Dear Clara,

The linewidth at the end of your ArF pulse follows from the passband of the line-narrowing optics and the number of times the light has passed through them. For a Lorentzian passband of full width at half maximum (FWHM) $D$, the width after $N$ round trips is

$$
\Delta_N = D\sqrt{2^{1/N}-1},
$$

and it approaches $D\sqrt{\ln 2/N}$ as $N$ grows. A Gaussian passband of the same FWHM gives $D/\sqrt N$ for every $N$. Here is the derivation, followed by the numbers for your oscillator.

**What I assume**

Let $x$ be the wavelength detuning from line centre. All widths are FWHM of intensity spectra in $x$.

1. The output coupler is at one end of the cavity and the spectral filter at the other. Light leaving the coupler therefore meets the filter once before it returns.
2. The seed is spectrally flat. It is launched from the coupler during the first round-trip time, and later spontaneous emission is left out.
3. Gain and all other losses do not depend on $x$. They may change from trip to trip, so the gain is free to saturate.
4. The filter multiplies the intensity spectrum by $F(x)$, scaled so that $F(0)=1$. Its peak loss is counted with the other losses. No process moves energy from one wavelength to another.
5. Light travels at the vacuum speed $c$ along the whole path.

With mirror separation $L$, the round-trip time is $T=2L/c$. Because the seed lasts for one such time, returns of different order do not overlap at the coupler. At time $t$ after the seed starts, the light arriving there has made $\lfloor t/T\rfloor$ round trips, where the brackets mean rounding down.

**From one trip to many**

Let $S_n(x)$ be the spectrum at the $n$-th return and $G_n$ the net flat gain of that trip. Premises 3 and 4 give

$$
S_n(x)=G_n\,F(x)\,S_{n-1}(x).
$$

Applying this $N$ times to the flat seed $S_0$ gives

$$
S_N(x)=S_0\left(\prod_{n=1}^{N}G_n\right)F(x)^N .
$$

The factor in front of $F^N$ does not contain $x$. Dividing by the value at line centre removes it:

$$
\frac{S_N(x)}{S_N(0)}=F(x)^N .
$$

The gain history thus sets the energy of the light and drops out of its width.

**The Lorentzian filter**

A Lorentzian of FWHM $D$ and unit peak is

$$
F(x)=\frac{1}{1+4x^2/D^2},
$$

since $F(\pm D/2)=1/2$. The half-maximum condition after $N$ trips is

$$
\left(1+\frac{4x^2}{D^2}\right)^{-N}=\frac12 .
$$

Take the reciprocal and then the $N$-th root:

$$
1+\frac{4x^2}{D^2}=2^{1/N}
\quad\Longrightarrow\quad
2|x|=D\sqrt{2^{1/N}-1}.
$$

The spectrum falls steadily on both sides of $x=0$, so there is one half-maximum point on each side. Their separation is $2|x|=\Delta_N$, which is the stated result. For $N=1$ it returns $D$, as it must.

**Many round trips**

Put $a=\ln 2/N$, so that $2^{1/N}-1=e^a-1$. Now write

$$
e^a-1=\int_0^a e^s\,ds .
$$

The integrand lies between $1$ and $e^a$, which gives $a<e^a-1<a\,e^a$. Dividing by $a$ and taking square roots,

$$
1<\frac{\Delta_N}{D\sqrt{\ln 2/N}}<e^{a/2}=2^{1/(2N)} .
$$

The right-hand bound tends to 1 as $N\to\infty$. This proves the limiting law and shows that it approaches the width from below.

**The Gaussian filter**

For a Gaussian of the same FWHM,

$$
F_{\rm G}(x)=\exp\left(-4\ln 2\,\frac{x^2}{D^2}\right).
$$

Its $N$-th power has $N$ times the exponent. Setting that power equal to $1/2=e^{-\ln 2}$ gives

$$
\frac{4Nx^2}{D^2}=1
\quad\Longrightarrow\quad
\Delta_N^{\rm G}=2|x|=\frac{D}{\sqrt N}.
$$

The two laws differ at large $N$ by a factor $\sqrt{\ln 2}$, although both filters have the same FWHM. To see why, stretch the detuning axis by writing $x=Dy/\sqrt N$. For the Lorentzian,

$$
F^N=\exp\left[-N\ln\left(1+\frac{4y^2}{N}\right)\right]\longrightarrow e^{-4y^2},
$$

because $\ln(1+z)/z\to1$ as $z\to0$. The Gaussian filter gives $e^{-4\ln 2\,y^2}$ on the same axis. Repeated filtering selects the behaviour at the peak, and there the Lorentzian is more sharply curved by the factor $1/\ln 2$.

The ordering also holds at finite $N$. The function $2^s$ is convex, so between $s=0$ and $s=1$ it lies on or below its chord $1+s$. With $s=1/N$ this reads $2^{1/N}-1\le 1/N$, and therefore $\Delta_N\le\Delta_N^{\rm G}$, with equality at $N=1$.

This ordering of the two widths is plotted against $N$ for filters of the same FWHM $D$, together with the large-$N$ law for the Lorentzian; the curves are continuous to guide the eye, and only whole $N$ count. The Lorentzian and Gaussian widths start together at $N=1$ and then separate, while the large-$N$ law closes in on the Lorentzian width from below.

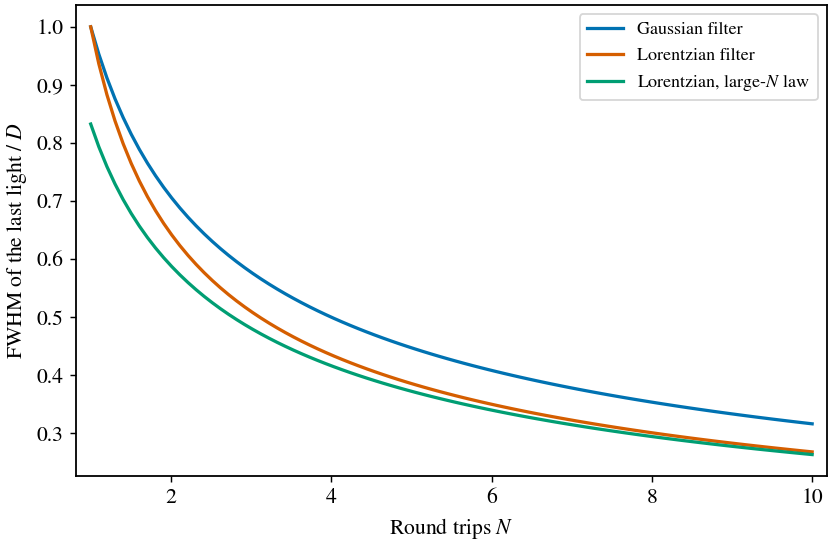

**What a pulse-integrating spectrometer records**

The width $\Delta_N$ belongs to the last light of the pulse. Suppose your spectrometer collects every return and does not resolve the longitudinal modes, so that the intensity spectra of successive returns add. Let $w_n\ge0$ be the fraction of the line-centre signal contributed by return $n$, with $\sum_n w_n=1$. The normalised record is

$$
\bar S(x)=\sum_{n=1}^{N}w_n F(x)^n .
$$

Where $F=2^{-1/N}$, each $F^n$ is at least $F^N=1/2$, so $\bar S\ge1/2$. Where $F=1/2$, each $F^n$ is at most $1/2$, so $\bar S\le1/2$. Since $\bar S$ falls steadily with $|x|$, its FWHM lies between $\Delta_N$ and $D$.

**How many trips a target needs**

To bring the last light to a width $\Delta_*$ or less, require $2^{1/N}\le1+(\Delta_*/D)^2$. Taking logarithms gives

$$
N\ge\frac{\ln 2}{\ln\left[1+(\Delta_*/D)^2\right]},
$$

and $N$ is the smallest whole number that satisfies this.

**Your oscillator**

I take the 1.2 m as the mirror separation and the 30 ns as the time from the start of the seed to the end of the pulse. For the filter I use an assumed Lorentzian width $D=$ 2 pm, so the widths below are those of the model.

The round-trip time is $T=2L/c=$ 8.01 ns. The ratio $\tau/T$, with $\tau$ the pulse duration, is 3.75, so the last light has completed $N=$ 3 round trips. Its width is

$$
\Delta_3=D\sqrt{2^{1/3}-1},
$$

which comes to 1.02 pm. The large-$N$ law would give 0.961 pm, which is 5.7 per cent too low. A Gaussian filter of the same $D$ would give 1.15 pm.

For the pulse-integrated record, assume that the three returns contribute equally at line centre. The half-maximum condition is then $f+f^2+f^3=3/2$, where $f$ is the value of $F$ at that point. Its root is $f=$ 0.691, and the recorded width $D\sqrt{1/f-1}$ is 1.34 pm. This lies between $\Delta_3$ and $D$, as the bound requires.

If you want the last light at 1 pm or less, the condition on $N$ gives 4 round trips. That light first reaches the coupler 32.0 ns after the seed starts, which is later than the end of your pulse. In this model you would have to lengthen the pulse, shorten the cavity or narrow the filter.